\section*{How does the acid speed-up on deprotection respond to changes in resist and bake?}

\subsection*{Question}

I model an acetal-protected phenolic resist baked near 90~$^\circ$C. As the photoacid removes acetal groups, the polymer around it changes, and so does the diffusivity $D$ of the acid. With $x$ the fraction of acetal groups already removed, I use the free-volume form
\begin{equation}
D(x)=A\,e^{-B/f(x)},\qquad f(x)=f_0+g\,x ,
\label{model}
\end{equation}
where $f$ is the fractional free volume, $f_0$ its value in the protected polymer and $g$ its change on complete deprotection. My parameters are assumed values for a model resist: $B=0.8$, $f_0=0.06$ and $g=0.025$. My reference state is $x=0.5$.

I want to predict how the speed-up $D(x)/D(0)$ responds when I change one thing at a time:
\begin{enumerate}
\item deprotection goes to completion instead of stopping halfway;
\item deprotection removes free volume instead of creating it;
\item the bake is 10~K hotter;
\item the acid is bulkier, so that $B$ is larger by a factor 1.1;
\item the bake lasts twice as long, and I ask how far the acid spreads.
\end{enumerate}
Can the sign and the size be seen before any numbers go in?

\subsection*{Answer}

Yes. The first four answers follow from one difference of reciprocals; the fifth also needs the kinetics of deprotection and the diffusion equation. I write $R(x)=D(x)/D(0)$ for the speed-up and $\Lambda(x)=\ln R(x)$ for its natural logarithm.

\subsubsection*{The common rule}

Take two states $a$ and $b$ with the same $A$ and $B$ but different free volumes. Equation~(\ref{model}) gives
\begin{equation}
\ln\frac{D_b}{D_a}=\frac{B}{f_a}-\frac{B}{f_b}=\frac{B\,(f_b-f_a)}{f_a f_b}.
\label{rule}
\end{equation}
The numerator is $B$ times the free volume gained. The denominator says that a given gain counts for more when there is little free volume to begin with.

With $f_a=f_0$ and $f_b=f_0+gx$ this becomes the law for deprotection:
\begin{equation}
\Lambda(x)=\ln\frac{D(x)}{D(0)}=\frac{B\,g\,x}{f_0\,(f_0+g x)} .
\label{law}
\end{equation}
It holds for either sign of $g$, provided that $f$ stays positive.

For $g>0$ and $gx\ll f_0$ the denominator is close to $f_0^2$, and $D$ grows exponentially with $x$, with the rate $Bg/f_0^2$. At larger $x$ the exponent bends over, because its slope is
\begin{equation}
\frac{d\Lambda}{dx}=\frac{B\,g}{(f_0+gx)^2}.
\label{slope}
\end{equation}
If $gx$ could grow without limit, $\Lambda$ would level off at $B/f_0$. But $x$ ends at 1, where $\Lambda$ has reached the fraction $g/(f_0+g)$ of that ceiling. For your parameters the fraction is 0.294, and the slope at $x=1$ is still 0.498 of the initial slope. The model resist therefore shows the bend, and complete deprotection comes before the plateau.

It is the logarithm that bends over. For $D$ itself, two derivatives give
\begin{equation}
\frac{d^2D}{dx^2}=D\,\frac{B g^2}{f^4}\,(B-2f),
\label{curv}
\end{equation}
which is positive as long as $f<B/2$. Your largest free volume is $f_0+g=0.0850$ and $B/2$ is 0.400, so $D$ climbs ever more steeply over the whole range of $x$.

In the reference state, equation~(\ref{law}) gives $\Lambda=2.30$ and $R=9.96$. Extending the initial exponential to the same $x$ would give an exponent of 2.78 and a speed-up of 16.1. The difference is the effect of the bend.

\subsubsection*{1. Deprotection goes to completion}

\textbf{Reasoning.} More free volume means faster acid, so the sign is positive. For the size, split the path into two halves with equal gains of free volume. By equation~(\ref{rule}), the first half contributes to the exponent in proportion to $1/[f(0)f(1/2)]$ and the second in proportion to $1/[f(1/2)f(1)]$. The second contribution is thus smaller than the first by the factor $f(0)/f(1)$, and
\begin{equation}
\frac{\Lambda(1)}{\Lambda(1/2)}=1+\frac{f_0}{f_0+g}.
\label{double}
\end{equation}
Doubling $x$ less than doubles the exponent.

\textbf{Calculation.} The ratio in equation~(\ref{double}) is 1.71. The exponent rises from 2.30 to 3.92, and the speed-up from 9.96 to 50.5. The second half of deprotection multiplies $D$ by 5.07, a smaller factor than the 9.96 of the first half. In units of $D(0)$, however, the second half adds 40.5 and the first half 8.96. The smaller factor acts on a larger diffusivity, in agreement with the positive curvature in equation~(\ref{curv}).

Since $g$ and $x$ enter equation~(\ref{law}) as the product $gx$, doubling $g$ at $x=1/2$ gives the same speed-up as doubling $x$ at the original $g$.

\subsubsection*{2. Deprotection removes free volume}

\textbf{Reasoning.} Suppose that the cleaved fragments leave and the film contracts, so that $g$ is replaced by $-g$ with the same magnitude. The acid now slows down as $x$ grows. The loss of free volume equals the former gain, but it leads into a region of smaller $f$, where equation~(\ref{rule}) gives it more weight. The slow-down must therefore be stronger than the former speed-up. With $g>0$ kept as the magnitude,
\begin{equation}
\frac{|\Lambda_{-g}(x)|}{\Lambda_{+g}(x)}=\frac{f_0+gx}{f_0-gx},\qquad gx<f_0 .
\label{flip}
\end{equation}

\textbf{Calculation.} At $x=0.5$ the ratio in equation~(\ref{flip}) is 1.53. The exponent becomes $-3.51$, so the acid is slower than in the protected polymer by a factor of 33.4. With the original sign it was faster by a factor of 9.96.

The shape of the curve changes too. By equation~(\ref{slope}), a shrinking $f$ makes the slope of $\Lambda$ steeper in magnitude as $x$ grows. The levelling-off belongs to positive $g$; for negative $g$ the slow-down accelerates on the logarithmic scale.

\subsubsection*{3. The bake is hotter}

\textbf{Reasoning.} Let heating by $\Delta T$ add the same free volume $\delta=\alpha\,\Delta T$ to the protected and the deprotected polymer, and let $g$, $B$ and $A$ stay fixed. Compare the two bakes at equal $x$. Both diffusivities rise. The protected polymer has less free volume, so by equation~(\ref{rule}) it gains the larger factor. The speed-up $R$ therefore falls, although every diffusivity in it has risen.

For the size, look at the two factors in the denominator of equation~(\ref{law}). Each grows by $\delta$, so to first order
\begin{equation}
\frac{\Delta\Lambda}{\Lambda}\simeq-\delta\left(\frac{1}{f_0}+\frac{1}{f_0+gx}\right).
\label{heat}
\end{equation}

\textbf{Calculation.} With an assumed expansion coefficient of the free volume $\alpha=0.0005$~K$^{-1}$, the increase is $\delta=0.00500$. Equation~(\ref{heat}) predicts that the exponent drops by 15.2\%. Putting the new $f_0$ into equation~(\ref{law}) gives a drop of 13.6\%, from 2.30 to 1.99. The speed-up falls from 9.96 to 7.28.

Equation~(\ref{rule}) gives the two diffusivities separately. In the protected polymer $D$ rises by a factor of 2.79, and at $x=0.5$ by a factor of 2.04. The second factor divided by the first is 0.731, which is also the new speed-up divided by the old one.

If $A$ depends on temperature but not on $x$, it cancels from $R$. The fall in the speed-up then stands, while both diffusivities acquire the same additional factor.

\subsubsection*{4. The acid is bulkier}

\textbf{Reasoning.} Let $B$ be proportional to the size of the hole that the acid needs for a jump, and let $A$, $f_0$ and $g$ stay fixed. A larger $B$ lowers $D$ at every $x$. Yet $\Lambda$ is proportional to $B$, so the speed-up becomes larger. Multiplying $B$ by $m$ raises the speed-up to the power $m$:
\begin{equation}
R_{mB}(x)=\left[R_B(x)\right]^{m}.
\label{power}
\end{equation}
The two statements agree because the bulkier acid loses most where free volume is scarcest:
\begin{equation}
\ln\frac{D_{mB}(x)}{D_B(x)}=-\frac{(m-1)B}{f_0+gx}.
\label{bulky}
\end{equation}

\textbf{Calculation.} For $m=1.1$ the exponent rises from 2.30 to 2.53 and the speed-up from 9.96 to 12.5. By equation~(\ref{bulky}), the diffusivity in the protected polymer falls to 0.264 of its former value, and at $x=0.5$ to 0.332.

Changes 3 and 4 are therefore opposites in both respects. Heat raises $D$ and lowers the speed-up; bulk lowers $D$ and raises the speed-up.

The curve for the hotter bake lies above the reference but climbs by a smaller factor, while the curve for the bulkier acid lies below it and climbs by a larger one, so both gaps narrow as $x$ grows. Plotted on a logarithmic scale is $D(x)$ divided by the reference $D(0)$, for a bake hotter by 10~K and for $B$ larger by a factor of 1.1. The prefactor $A$ and $g=0.025$ are held fixed, and the reference has $B=0.8$ and $f_0=0.06$.

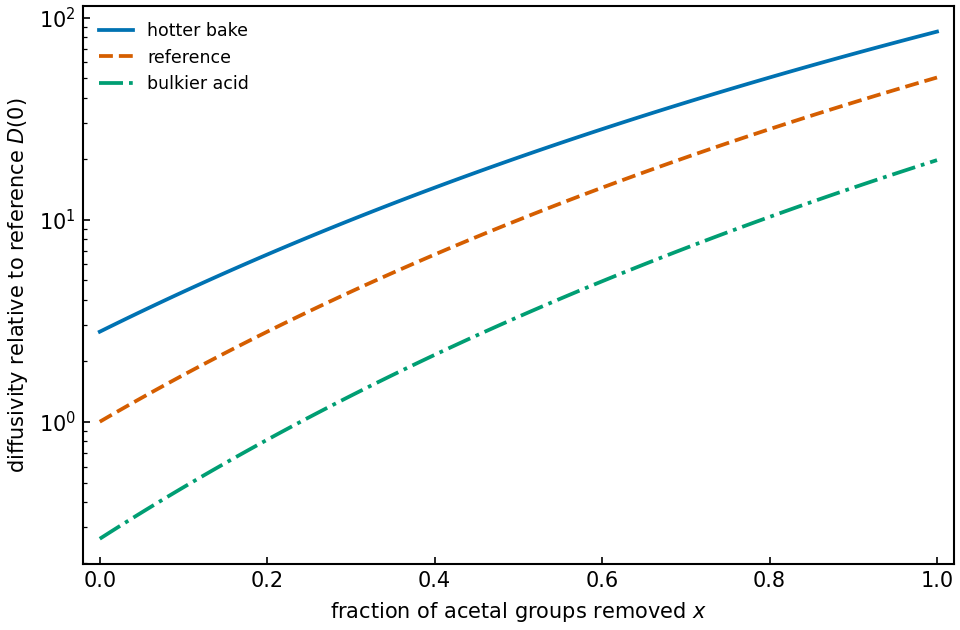

\subsubsection*{5. The bake lasts twice as long}

Here $x$ changes during the bake, so the law has to be carried through time. Take a uniformly exposed region with constant acid concentration and first-order deprotection,
\begin{equation}
\frac{dx}{dt}=k(1-x),\qquad x(t)=1-e^{-kt}.
\label{kin}
\end{equation}
Follow a labelled part of the acid that starts at $z=0$, where $z$ is a direction in the plane of the film. Its concentration obeys $\partial c/\partial t=D\,\partial^2c/\partial z^2$, with $D$ depending on time but not on position. Multiply by $z^2$ and integrate by parts twice, with $c$ and its gradient vanishing fast enough at large $|z|$. The mean square displacement $\sigma^2$ then grows at the rate $2D$. Changing the variable from $t$ to $x$ by equation~(\ref{kin}) gives, for a bake time $\tau$,
\begin{equation}
\sigma^2(\tau)=2\int_0^{\tau}D\,dt=\frac{2D(0)}{k}\int_0^{x(\tau)}\frac{R(x)}{1-x}\,dx .
\label{msd}
\end{equation}

\textbf{Reasoning.} With constant $D$, twice the time would double $\sigma^2$ and multiply $\sigma$ by $\sqrt2$. Here the second half of the bake runs through a more open polymer, so both factors are larger. The law also tells how much larger. Write $D(t)$ for $D(x(t))$ and shift the second half of the time integral back by $\tau$:
\begin{equation}
\frac{\sigma^2(2\tau)}{\sigma^2(\tau)}=1+\frac{\int_0^{\tau}D(t+\tau)\,dt}{\int_0^{\tau}D(t)\,dt}.
\label{shift}
\end{equation}
The last fraction is an average of $D(t+\tau)/D(t)$ with the weight $D(t)$. For $g>0$, $\Lambda$ is an increasing concave function of $x$, and $x$ is a concave function of $t$. Hence $\ln D$ is concave in time, and $D(t+\tau)/D(t)$ falls steadily from $t=0$ to $t=\tau$. The average lies between its end values:
\begin{equation}
1+\frac{R(x_2)}{R(x_1)}<\frac{\sigma^2(2\tau)}{\sigma^2(\tau)}<1+R(x_1),
\label{bracket}
\end{equation}
where $x_1=x(\tau)$ and $x_2=x(2\tau)=1-(1-x_1)^2$.

\textbf{Calculation.} Let the original bake end at $x_1=0.5$. The doubled bake ends at $x_2=0.750$, where the speed-up is 23.9. The bounds in equation~(\ref{bracket}) are 3.40 and 11.0. Numerical integration of equation~(\ref{msd}) gives a growth of $\sigma^2$ by a factor of 4.62, and so of $\sigma$ by 2.15. The spread more than doubles when the time doubles. The rate constant $k$ and the prefactor $A$ cancel from this result once $x_1$ is fixed.

\subsubsection*{The first four changes side by side}

The last column compares the diffusivity after the change with that of the reference state. For the first row of changes it is taken at $x=1$, for the others at $x=0.5$.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\Lambda$ & $R$ & $\ln(D_{\rm new}/D_{\rm ref})$\\
\hline
Reference & 2.30 & 9.96 & 0\\
Complete deprotection & 3.92 & 50.5 & 1.62\\
Sign of $g$ reversed & $-3.51$ & 0.0299 & $-5.81$\\
Hotter bake & 1.99 & 7.28 & 0.712\\
Bulkier acid & 2.53 & 12.5 & $-1.10$\\
\hline
\end{tabular}
\end{center}

To predict the sign for another change that leaves $A$ fixed, ask two questions in turn. Does it raise or lower $B/f$ at the $x$ of interest? If it raises $B/f$, $D(x)$ falls; if it lowers $B/f$, $D(x)$ rises. Does it raise or lower the difference $B/f(0)-B/f(x)$? The speed-up rises or falls with this difference. The last two rows show that $D(x)$ and the speed-up can change in opposite directions.